# Madelung equations and the quantum potential: the error of using ρ in place of √ρ

## Statement

Let a spinless particle of mass $m$ obey $i\hbar\,\partial_t\psi=H\psi$, where $H=-(\hbar^2/2m)\nabla^2+V$, with real $V$ and no vector potential. Where $\psi$ is smooth and nonzero, write $\psi=\sqrt\rho\,e^{iS/\hbar}$ with real $S$, and define the velocity $\mathbf v=\nabla S/m$. Then

$$\partial_t\rho+\nabla\cdot\left(\rho\,\frac{\nabla S}{m}\right)=0, \tag{1}$$

$$\partial_tS+\frac{|\nabla S|^2}{2m}+V+Q=0,\qquad Q=-\frac{\hbar^2}{2m}\frac{\nabla^2\sqrt\rho}{\sqrt\rho}. \tag{2}$$

For a single-valued $\psi$, every closed loop that avoids its zeros has

$$\oint\mathbf v\cdot d\boldsymbol\ell=\frac{nh}{m},\qquad n\in\mathbb Z. \tag{3}$$

It is **wrong** to replace the quantum potential $Q$ by

$$Q_{\mathrm w}=-\frac{\hbar^2}{2m}\frac{\nabla^2\rho}{\rho}.$$

Evaluated on the true hydrogen states, this replacement doubles the mean binding energy of 1s and multiplies that of 2p with magnetic quantum number $m_\ell=1$ by $3/2$.

## The two test states

Take nonrelativistic hydrogen with a fixed point nucleus, so that $m=m_e$. Formulas for hydrogen are in atomic units: $\hbar=m=1$, lengths in $a_0$ = 52.9 pm and energies in $E_h$ = 27.21 eV. Then $V=-1/r$. With spherical coordinates $(r,\theta,\varphi)$, let $s=r\sin\theta$ be the distance from the polar axis. Write $K=|\nabla S|^2/2m$ for the flow energy and $\langle f\rangle=\int\rho f\,d^3r$ for a mean. Up to constant phases, the normalised states are as follows.

| | 1s | 2p, $m_\ell=1$ |
|---|---|---|
| $\sqrt\rho$ | $e^{-r}/\sqrt\pi$ | $s\,e^{-r/2}/(8\sqrt\pi)$ |
| $S$ | $-Et$ | $\varphi-Et$ |
| $E$ | $-1/2$ | $-1/8$ |
| $K$ | $0$ | $1/(2s^2)$ |
| $\langle1/r\rangle$ | $1$ | $1/4$ |

The 2p state also has $\langle1/s^2\rangle=1/8$.

Both amplitudes and both densities are multiples of $f=s^pe^{-kr}$. The product rule, with $\nabla^2s^p=p^2s^{p-2}$, $\nabla^2e^{-kr}=(k^2-2k/r)e^{-kr}$ and $\nabla s\cdot\nabla r=s/r$, gives

$$\frac{\nabla^2f}{f}=\frac{p^2}{s^2}+k^2-\frac{2k(p+1)}{r}. \tag{4}$$

## The wrong attempt

**This attempt contains a faulty line, and its energies are wrong.**

Divide the Schrödinger equation by $\psi$ and write the derivatives as

$$i\hbar\frac{\partial_t\psi}{\psi}=\frac{i\hbar}{2}\frac{\partial_t\rho}{\rho}-\partial_tS, \tag{W1}$$

$$\frac{\nabla^2\psi}{\psi}=\frac{\nabla^2\rho}{\rho}-\frac{|\nabla S|^2}{\hbar^2}+\frac{i}{\hbar}\frac{\nabla\cdot(\rho\nabla S)}{\rho}. \tag{W2}$$

The imaginary part of the equation gives (1). The real part gives

$$-\partial_tS=K+V+Q_{\mathrm w}\equiv E_{\mathrm w}. \tag{W3}$$

The 1s density has $(p,k)=(0,2)$, so (4) yields

$$Q_{\mathrm w}=-2+\frac2r,\qquad E_{\mathrm w}=-2+\frac1r.$$

The 2p density has $(p,k)=(2,1)$, so

$$Q_{\mathrm w}=-\frac{2}{s^2}-\frac12+\frac3r,\qquad E_{\mathrm w}=-\frac{3}{2s^2}-\frac12+\frac2r.$$

Averaging gives the **wrong answers** $\langle E_{\mathrm w}\rangle=-1$ for 1s and $\langle E_{\mathrm w}\rangle=-3/16$ for 2p.

## The symptom

**The energy of a stationary state depends on position.** An eigenstate has the time factor $e^{-iEt/\hbar}$, so $-\partial_tS$ equals the same constant $E$ at every point. Both expressions for $E_{\mathrm w}$ vary in space.

Evaluating (W3) on the two test states gives the curves below, which show $E_{\mathrm w}$ against $r$, for 2p in the equatorial plane $s=r$. A correct calculation would give the horizontal lines $E=-1/2$ for 1s and $E=-1/8$ for 2p. The wrong energies meet their lines only at isolated radii, and far from the nucleus they tend to $-2$ and $-1/2$, respectively.

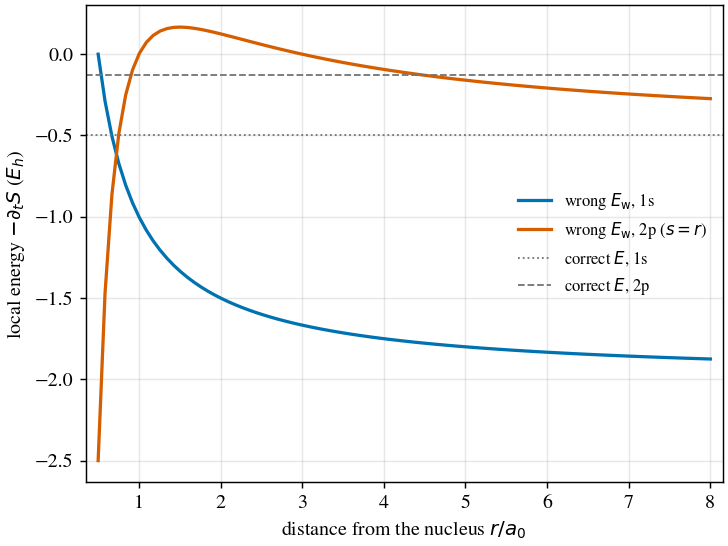

For 1s, the gradient of (W3) gives

$$\partial_t\mathbf v=-\nabla E_{\mathrm w}=+\frac{\hat{\mathbf r}}{r^2}.$$

The ground-state fluid, which must stay at rest, is driven outward by a force as strong as the Coulomb attraction.

The mean energy gives a second sign. Since $-\partial_tS=\operatorname{Re}(H\psi/\psi)$, its mean is $\langle\psi|H|\psi\rangle$, which by the variational principle is at least $-1/2$. The value $-1$ violates this bound.

Dimensional analysis misses the slip, because $Q_{\mathrm w}$ and $Q$ are both energies. A plane wave misses it too, because both vanish for constant $\rho$.

## The faulty line

The fault is the first term on the right of (W2). The factor multiplying $e^{iS/\hbar}$ in $\psi$ is $R=\sqrt\rho$, so that term must be $\nabla^2R/R$. The square root cannot be dropped from numerator and denominator together, since $\rho=R^2$ gives

$$\frac{\nabla^2\rho}{\rho}=2\frac{\nabla^2R}{R}+2\frac{|\nabla R|^2}{R^2}.$$

With $\nabla R/R=\nabla\rho/(2\rho)$, the correct potential in terms of the density is

$$Q=\frac12Q_{\mathrm w}+\frac{\hbar^2}{8m}\frac{|\nabla\rho|^2}{\rho^2}. \tag{5}$$

The slip therefore doubles the Laplacian term and loses the gradient term.

## The mended derivation

Differentiating $\psi=Re^{iS/\hbar}$ twice gives

$$\frac{\nabla^2\psi}{\psi}=\frac{\nabla^2R}{R}-\frac{|\nabla S|^2}{\hbar^2}+\frac{i}{\hbar}\left(2\frac{\nabla R\cdot\nabla S}{R}+\nabla^2S\right).$$

The bracket equals $\nabla\cdot(\rho\nabla S)/\rho$. Line (W1) is correct, because $\partial_tR/R=\partial_t\rho/(2\rho)$. The Schrödinger equation becomes

$$\frac{i\hbar}{2}\frac{\partial_t\rho}{\rho}-\partial_tS=-\frac{\hbar^2}{2m}\frac{\nabla^2R}{R}+\frac{|\nabla S|^2}{2m}+V-\frac{i\hbar}{2m}\frac{\nabla\cdot(\rho\nabla S)}{\rho}.$$

As $V$ is real, the imaginary part is (1) and the real part is (2). Where $\rho>0$ the velocity is locally a gradient, so $\nabla K=m(\mathbf v\cdot\nabla)\mathbf v$. The gradient of (2) is then the Euler equation

$$m\left(\partial_t+\mathbf v\cdot\nabla\right)\mathbf v=-\nabla(V+Q).$$

Around a closed loop free of zeros, both $\psi$ and $R$ return to their starting values. Hence $S$ changes by $2\pi\hbar n$ with integer $n$, and division by $m$ proves (3).

**The 1s state.** The amplitude has $(p,k)=(0,1)$, so

$$Q=-\frac12+\frac1r,\qquad K+V+Q=-\frac12.$$

The quantum force cancels the Coulomb force, and the fluid stays at rest.

**The 2p state.** The amplitude has $(p,k)=(1,1/2)$, so

$$Q=-\frac{1}{2s^2}-\frac18+\frac1r,\qquad K+V+Q=-\frac18.$$

The first term of $Q$ cancels the flow energy, and the last cancels $V$. The remaining force, $-\nabla(V+Q)=-\hat{\mathbf s}/s^3$, is the centripetal force of the circular flow $\mathbf v=\hat{\boldsymbol\varphi}/s$. A loop that circles the nodal axis once in the direction of increasing $\varphi$ has $n=1$ and circulation $h/m_e$ = 7.27 cm²/s. The 1s state has $n=0$. Neither (1) nor (3) contains $Q$, so the slip leaves both unchanged.

## The size of the error

At a given point the error is

$$Q_{\mathrm w}-Q=\frac1r-\frac32\quad(1s),\qquad Q_{\mathrm w}-Q=-\frac{3}{2s^2}+\frac2r-\frac38\quad(2p).$$

It diverges at the nucleus for 1s and on the nodal axis for 2p.

For the mean error, suppose that the flux of $\nabla\rho$ vanishes at infinity and through surfaces shrinking onto the nucleus and the nodes. Both test states meet this condition, since $\nabla\rho$ is bounded and decays exponentially. Gauss's theorem and (5) then give

$$\langle Q_{\mathrm w}\rangle=-\frac{\hbar^2}{2m}\int\nabla^2\rho\,d^3r=0,\qquad \langle Q\rangle=\frac{\hbar^2}{2m}\int|\nabla R|^2\,d^3r>0.$$

No constant factor can therefore turn $Q_{\mathrm w}$ into $Q$, and the mean energy is too low by $\langle Q\rangle$. Because $|\nabla\psi|^2=|\nabla R|^2+\rho|\nabla S|^2/\hbar^2$, the mean kinetic energy is $\langle Q\rangle+\langle K\rangle$. In 1s the slip discards all of it, $\langle Q\rangle=1/2$. In 2p it discards half, since $\langle Q\rangle=\langle K\rangle=1/16$.

| | 1s | 2p, $m_\ell=1$ |
|---|---|---|
| Correct energy (eV) | −13.6 | −3.40 |
| Wrong mean energy (eV) | −27.2 | −5.10 |
| Error (eV) | −13.6 | −1.70 |
| Excess binding (%) | 100 | 50 |

The 2p–1s separation comes out as 22.1 eV instead of 10.2 eV.

If (W3) is instead solved for the density, with $S$ kept as tabulated, the error moves from the energy into the size of the atom. The equation reads $-\tfrac12\nabla^2\rho+(K+V)\rho=E\rho$, which is the equation that (2) imposes on $R$. It is solved, with the correct $E$, by a false density proportional to the true amplitude. A density proportional to $s^pe^{-kr}$ has mean radius $(p+3)/k$. The mean radius thus becomes 159 pm instead of 79.4 pm for 1s, and 423 pm instead of 265 pm for 2p.